# One periodic orbit, no recrossing: when classical transition-state theory is exact

**Conventions.** Two configuration coordinates $\mathbf q$ are scaled so that both carry the mass $M$:

$$H=\frac{|\mathbf p|^2}{2M}+V(\mathbf q),\qquad P(\mathbf q)=\sqrt{2M\,(E-V(\mathbf q))}.$$

The motion is classical and the energy $E$ is fixed. Reactants lie on the left and products on the right. A *dividing curve* separates them and joins the two branches of the equipotential $V=E$ that bound the accessible channel. Microcanonical fluxes are integrals over phase space with weight $\delta(E-H)$. They have the dimension of an action, and division by $h$ gives a dimensionless reaction number $N(E)$.

## Problem 1. The flux bound

Let $S$ be a dividing curve with unit normal $\mathbf n$ towards products and $v_n=\mathbf p\cdot\mathbf n/M$. Transition-state theory (TST) counts every forward crossing of $S$. Express this flux $f[S]$ as a line integral, show that it bounds the reactive flux $F$ from above, and find the condition for equality.

**Solution.** At a point of $S$, write $\mathbf p$ in polar form with angle $\phi$ from $\mathbf n$. The radial integral gives $\int p\,dp\,\delta(E-V-p^2/2M)=M$ and fixes $p=P$. Forward crossings have $|\phi|<\pi/2$, so

$$f[S]=\int_S dl\int_{-\pi/2}^{\pi/2}M\,\frac{P\cos\phi}{M}\,d\phi=2\int_S P\,dl .\tag{1}$$

Let $\chi=1$ on trajectories that come from reactants in the past and go to products in the future, and $\chi=0$ on all others. Since $\chi$ is constant along trajectories, Liouville's theorem makes $\chi\,\delta(E-H)$ a stationary density. Its net flux is therefore the same through every dividing curve, and this flux is $F$. Let $\langle\cdot\rangle_S$ denote integration over $S$ and over momenta with weight $\delta(E-H)$, and split $v_n=v_+-v_-$ into its positive and negative parts. Then

$$F=\langle v_+\chi\rangle_S-\langle v_-\chi\rangle_S,\qquad f[S]=\langle v_+\rangle_S,$$

$$f[S]-F=\langle v_+(1-\chi)\rangle_S+\langle v_-\chi\rangle_S\ \ge 0.\tag{2}$$

The first term counts forward crossings by unreactive trajectories. The second counts backward crossings by reactive ones. Equality holds if and only if both vanish, which means that, up to a set of measure zero, every trajectory crossing $S$ forward is reactive and crosses $S$ once.

## Problem 2. The best dividing curve is a trajectory

Show that a dividing curve makes $f[S]$ stationary precisely when it is the path of a periodic orbit that swings between the two branches of $V=E$.

**Solution.** Let $\mathbf t=d\mathbf q/dl$ be the unit tangent, and displace the curve by a smooth $\delta\mathbf q$. From (1),

$$\delta f=2\int\left(\delta\mathbf q\cdot\nabla P+P\,\mathbf t\cdot\frac{d\,\delta\mathbf q}{dl}\right)dl
=2\Big[P\,\mathbf t\cdot\delta\mathbf q\Big]+2\int\delta\mathbf q\cdot\left(\nabla P-\frac{d(P\mathbf t)}{dl}\right)dl .$$

The bracket vanishes because $P=0$ at both ends. Stationarity thus requires

$$\frac{d(P\mathbf t)}{dl}=\nabla P .\tag{3}$$

On a trajectory $\mathbf p=P\mathbf t$ and $dl/dt=P/M$. Newton's equation then reads $d(P\mathbf t)/dl=-M\nabla V/P$. Differentiating $P^2=2M(E-V)$ gives $P\nabla P=-M\nabla V$, so Newton's equation is (3).

A stationary dividing curve is therefore a trajectory. At each end it reaches $V=E$, comes to rest and, by time reversal, retraces its path. It is a *periodic-orbit dividing surface*, or pods. Its flux $2\int P\,dl$ is the action $\oint\mathbf p\cdot d\mathbf q$ of one full period.

Equation (3) also says that trajectories of energy $E$ are geodesics of the length element $P\,dl$. "Length" and "shortest" refer to this element in the next problem.

## Problem 3. The Pechukas–Pollak theorem

The interaction region is a compact band bounded by two arcs of $V=E$ and by two dividing curves, $\Gamma_R$ on the left and $\Gamma_P$ on the right. Assume:

- (a) $V$ is smooth in the band, $V<E$ inside, and $\nabla V\neq0$ on the two arcs.
- (b) A trajectory tangent to $\Gamma_R$ or $\Gamma_P$ lies outside the band just before and just after contact. A trajectory released from rest at an end of either curve leaves the band at once.
- (c) A trajectory that leaves the band never returns. It has become reactants beyond $\Gamma_R$, or products beyond $\Gamma_P$.
- (d) The band contains one pods $\gamma$ and no other.

Prove that no trajectory crosses $\gamma$ twice, and that $f[\gamma]=F$.

**Solution.** *Set-up.* Suppose a trajectory crosses $\gamma$ at $A$ to the right and next meets $\gamma$ at $B$. Call the piece between them $\sigma$. The crossing at $A$ is transversal, because a trajectory of energy $E$ tangent to $\gamma$ coincides with $\gamma$. By (c), $\sigma$ does not cross $\Gamma_P$, and by (b) it does not touch it.

*A constrained minimum.* Consider all dividing curves in the band that leave both $\gamma$ and $\sigma$ on their left, touching allowed. The class is not empty, since it contains $\Gamma_P$. The band is compact and $\nabla V\ne0$ on its equipotential arcs, so the direct method, with Seifert's analysis of the length element near $V=E$, supplies a shortest curve $c$. Its ends are trajectories that come to rest on $V=E$. Loops could be cut off, so $c$ does not cross itself.

*The curve $c$ is a trajectory.* Where $c$ is free, it obeys (3). It remains to examine contacts.

- *Contact with $\Gamma_P$.* Premise (b) says that the band is convex there for the geodesics, so a shortest curve does not touch $\Gamma_P$ at an interior point. It does not end at an end of $\Gamma_P$ either, because a trajectory released there leaves the band.
- *Contact at a corner.* Corners of $\gamma\cup\sigma$ arise where two trajectories cross. The sector on the side of $c$ has an angle smaller than $\pi$, so a short cut through this sector would make $c$ shorter.
- *Contact along a smooth arc.* The obstacle is itself a geodesic, and short shortest curves in a region bounded by a geodesic are geodesics. So $c$ is a trajectory tangent to the obstacle, and it coincides with the whole trajectory to which that arc belongs. If this were $\gamma$, then $\sigma$ would have points to the right of $c$, which the class forbids. If it were the trajectory of $\sigma$, then $c$ would cross $\gamma$ at $A$, which the class forbids too. The same reasoning covers an end of $c$ at a rest point of $\gamma$ or $\sigma$, since the trajectory released from a rest point is unique.

Hence $c$ is a trajectory from one branch of $V=E$ to the other, that is, a pods, and it differs from $\gamma$. This contradicts (d). The mirror-image argument with $\Gamma_R$ excludes a return from the left. No trajectory crosses $\gamma$ twice.

*Equality of the fluxes.* A trajectory that crosses $\gamma$ forward stays on the right from then on. Could a set of such trajectories with flux $\varphi>0$ remain in the band for ever? By Liouville's theorem it would fill a phase-space volume $\varphi t$ after time $t$. The volume available is finite:

$$\int d^2q\,d^2p\;\delta(E-H)=2\pi M\times(\text{area of the band}).$$

So $\varphi=0$, and almost every forward crosser reaches products. By time reversal almost every one came from reactants. Thus $\chi=1$ for almost all forward crossings. A backward crosser never crosses again, so it has $\chi=0$. Both terms of (2) vanish, and

$$F=f[\gamma]=\oint_\gamma\mathbf p\cdot d\mathbf q .\tag{4}$$

## Problem 4. A curved-channel model of collinear H + H$_2$

Three hydrogen atoms of mass $m$ lie on a line, with bond lengths $r_1$ and $r_2$ and the centre of mass at rest.

(i) Find coordinates in which both directions carry the mass $M=m/2$, and find the angle between the two channels.

(ii) Model the potential as follows. The reaction path is an arc of radius $\rho_0$ about a pivot and continues as a straight line at each end. With polar coordinates $(\rho,\theta)$ about the pivot, $\theta=0$ on the symmetry line $r_1=r_2$, and $y=\rho-\rho_0$,

$$V=\tfrac12k_\infty y^2+s(\theta)\left(V_0-\tfrac12\Delta\,y^2\right),\quad s=\cos^2\tfrac{3\theta}{2},\quad |\theta|\le\tfrac{\pi}{3},\tag{5}$$

and $V=\tfrac12k_\infty y^2$ in the straight channels. Here $V_0$ is the barrier height above the channel floor, $k_\infty$ is the force constant of the free molecule, and $\Delta=k_\infty-k_\ddagger>0$, where $k_\ddagger$ is the transverse force constant at the saddle. Show that the theorem applies for $V_0<E<V_0k_\infty/\Delta$, provided that the pivot is inaccessible.

**Solution.** (i) The kinetic energy is $T=\frac m3(\dot r_1^2+\dot r_2^2+\dot r_1\dot r_2)$. With

$$x=\frac{r_1-r_2}{\sqrt3},\qquad z=r_1+r_2,$$

it becomes $T=\frac m4(\dot x^2+\dot z^2)$, hence $M=m/2$. The channel with $r_2$ fixed runs along $(1/\sqrt3,\,1)$ and the one with $r_1$ fixed along $(-1/\sqrt3,\,1)$. The cosine of the angle between them is $(1-\frac13)/(1+\frac13)=\frac12$, so the angle is $\pi/3$. A path that comes in along one channel and goes out along the other turns by $\pi-\pi/3=2\pi/3$, which is the range of $\theta$ in (5).

(ii) Let $L=M\rho^2\dot\theta$ be the angular momentum about the pivot. From (5),

$$\dot L=-\frac{\partial V}{\partial\theta}=\tfrac32\sin3\theta\,\left(V_0-\tfrac12\Delta\,y^2\right).\tag{6}$$

The torque vanishes at $|\theta|=\pi/3$, so the force is continuous where arc and straight channel meet. In the accessible region $V\le E$ gives $\frac12y^2\le(E-V_0s)/(k_\infty-\Delta s)$, and therefore

$$V_0-\tfrac12\Delta\,y^2\ \ge\ \frac{V_0k_\infty-\Delta E}{k_\infty-\Delta s}.\tag{7}$$

The right side is positive for $E<V_0k_\infty/\Delta$. Then $\dot L$ has the sign of $\theta$ for $0<|\theta|<\pi/3$: everywhere off the symmetry line the torque drives the system away from it.

*Premises (a)–(c).* Take the rays $\theta=\pm\theta_1$ with $0<\theta_1<\pi/3$ as $\Gamma_P$ and $\Gamma_R$.

- For $E>V_0$ each ray meets $V=E$ at two points. There $\partial V/\partial\theta\neq0$ off the symmetry line, and $\partial V/\partial y=k_\ddagger y\neq0$ on it.
- A trajectory tangent to $\Gamma_P$ has $L=0$ and $\dot L>0$. So $\theta$ has a strict minimum there, and the trajectory lies outside before and after. Release from rest at an end of $\Gamma_P$ also gives $\dot L>0$.
- A trajectory leaving through $\Gamma_P$ has $L>0$. By (6) $L$ does not decrease up to $\theta=\pi/3$. In the straight channel the velocity along the channel is constant and points outwards, so the trajectory does not return.

The mirror images hold for $\Gamma_R$.

*Premise (d).* On $\theta=0$ the torque vanishes. The motion $M\ddot y=-k_\ddagger y$ along this ray is a pods. Along any trajectory in the band

$$\frac{d}{dt}(L\theta)=\frac{L^2}{M\rho^2}+\tfrac32\,\theta\sin3\theta\left(V_0-\tfrac12\Delta\,y^2\right)\ \ge0,\tag{8}$$

with equality when $\theta=0$ and $L=0$, and at no other point. A periodic orbit returns to its initial $L\theta$, so it satisfies $\theta=0$ at all times. The band contains one pods, the symmetric stretch, and (4) holds.

## Problem 5. Exact reaction numbers up to the top of the energy window

Apply the result to the model at excess energies $\varepsilon=E-V_0$ up to 0.2 eV. The hydrogen mass is $m=$ 1.008 amu. The assumed parameters are $V_0=$ 0.4 eV, $\hbar\omega_\ddagger=$ 0.3 eV, $\hbar\omega_\infty=$ 0.5 eV and $\rho_0=$ 0.4 Å, where $k_\ddagger=M\omega_\ddagger^2$ and $k_\infty=M\omega_\infty^2$. Verify the premises, find $N(E)$, and compare it with the TST estimate from the displaced ray $\theta=\pi/9$.

**Solution.** *Premises.* Subtracting $V_0$ from the energy limit of Problem 4 gives

$$\varepsilon<\varepsilon_s=\frac{V_0k_\ddagger}{\Delta}=\frac{V_0\,\omega_\ddagger^2}{\omega_\infty^2-\omega_\ddagger^2}=0.225\ \text{eV},$$

which exceeds the top of the window. The bound $(E-V_0s)/(k_\infty-\Delta s)$ on $\frac12y^2$ has an $s$-derivative with the sign of $\Delta E-V_0k_\infty<0$, so it is largest at $s=0$. At the top of the window

$$|y|\le\sqrt{2E/k_\infty}=0.200\ \text{Å}<\rho_0 .$$

This limit grows with $E$, so the pivot is inaccessible at every energy in the window. The theorem applies for all $0<\varepsilon\le$ 0.2 eV.

*Flux.* On a ray of fixed $\theta$ the potential is harmonic in $y$, with force constant $k_\infty-\Delta s$ and floor $V_0s$. The line integral (1) is the action of an oscillator:

$$f(\theta)=2\pi\,(E-V_0s)\sqrt{\frac{M}{k_\infty-\Delta s}} .\tag{9}$$

At $\theta=0$, where $s=1$, this is the exact reactive flux of the model, so

$$N(E)=\frac Fh=\frac{\varepsilon}{\hbar\omega_\ddagger}.\tag{10}$$

At $\theta=\pi/9$, $s=\cos^2(\pi/6)=\frac34$, and (9) gives the second estimate:

| $\varepsilon$ / eV | exact $N$, pods $\theta=0$ | TST at $\theta=\pi/9$ | ratio |
|---|---|---|---|
| 0.05 | 0.167 | 0.416 | 2.50 |
| 0.10 | 0.333 | 0.555 | 1.66 |
| 0.20 | 0.667 | 0.832 | 1.25 |

*Origin of the excess.* A reactive trajectory crosses $\theta=0$ with $L>0$. By (6) its $L$ on the arc is smallest at $\theta=0$. Thus $L>0$ all along the arc, and the trajectory crosses the displaced ray once. The second term of (2) vanishes, so the whole excess consists of unreactive forward crossings. A trajectory from the reactants that crosses this ray has already crossed the pods and is reactive. The excess therefore comes from products: trajectories that enter from the product channel, turn back between the ray and the pods, and leave as products. At the top of the window they make up a fraction 0.199 of the forward crossings of the displaced ray.

The plot below shows the TST estimate $f(\theta)/h$ from (9) against the angle of the dividing ray for the three excess energies of the table, with $V_0=$ 0.4 eV, $\hbar\omega_\ddagger=$ 0.3 eV and $\hbar\omega_\infty=$ 0.5 eV held fixed. Each curve has its minimum at the pods $\theta=0$, where it equals the exact $N(E)$, and rises on both sides. The relative excess of a displaced ray is largest at the lowest energy.

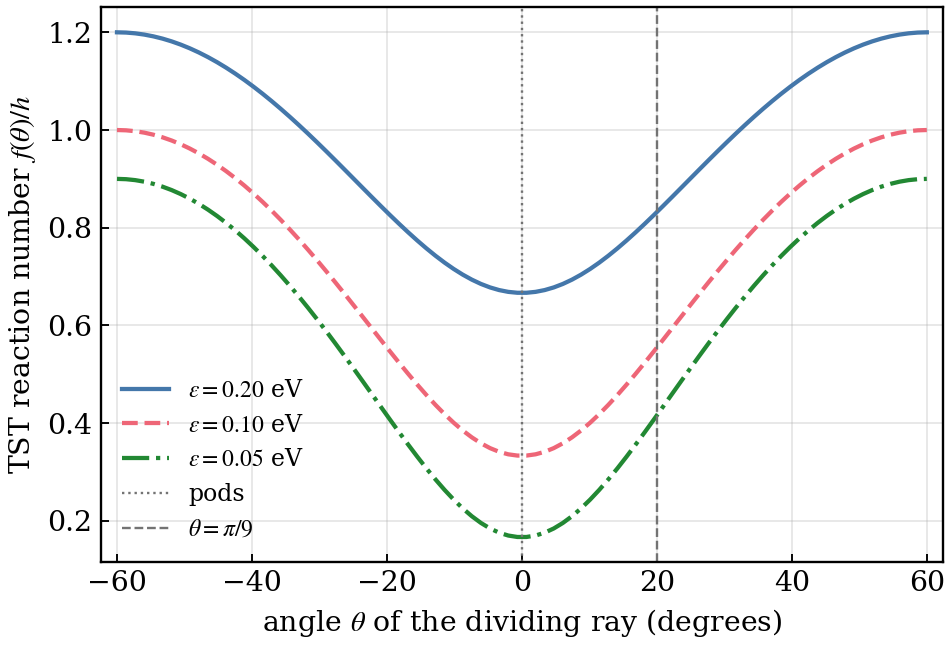

*Conclusion.* For this model of collinear H + H$_2$, the symmetric-stretch orbit is the one pods in the band throughout the window. No trajectory recrosses it, and microcanonical TST on it gives the classical reactive flux exactly, $F=2\pi\varepsilon/\omega_\ddagger$.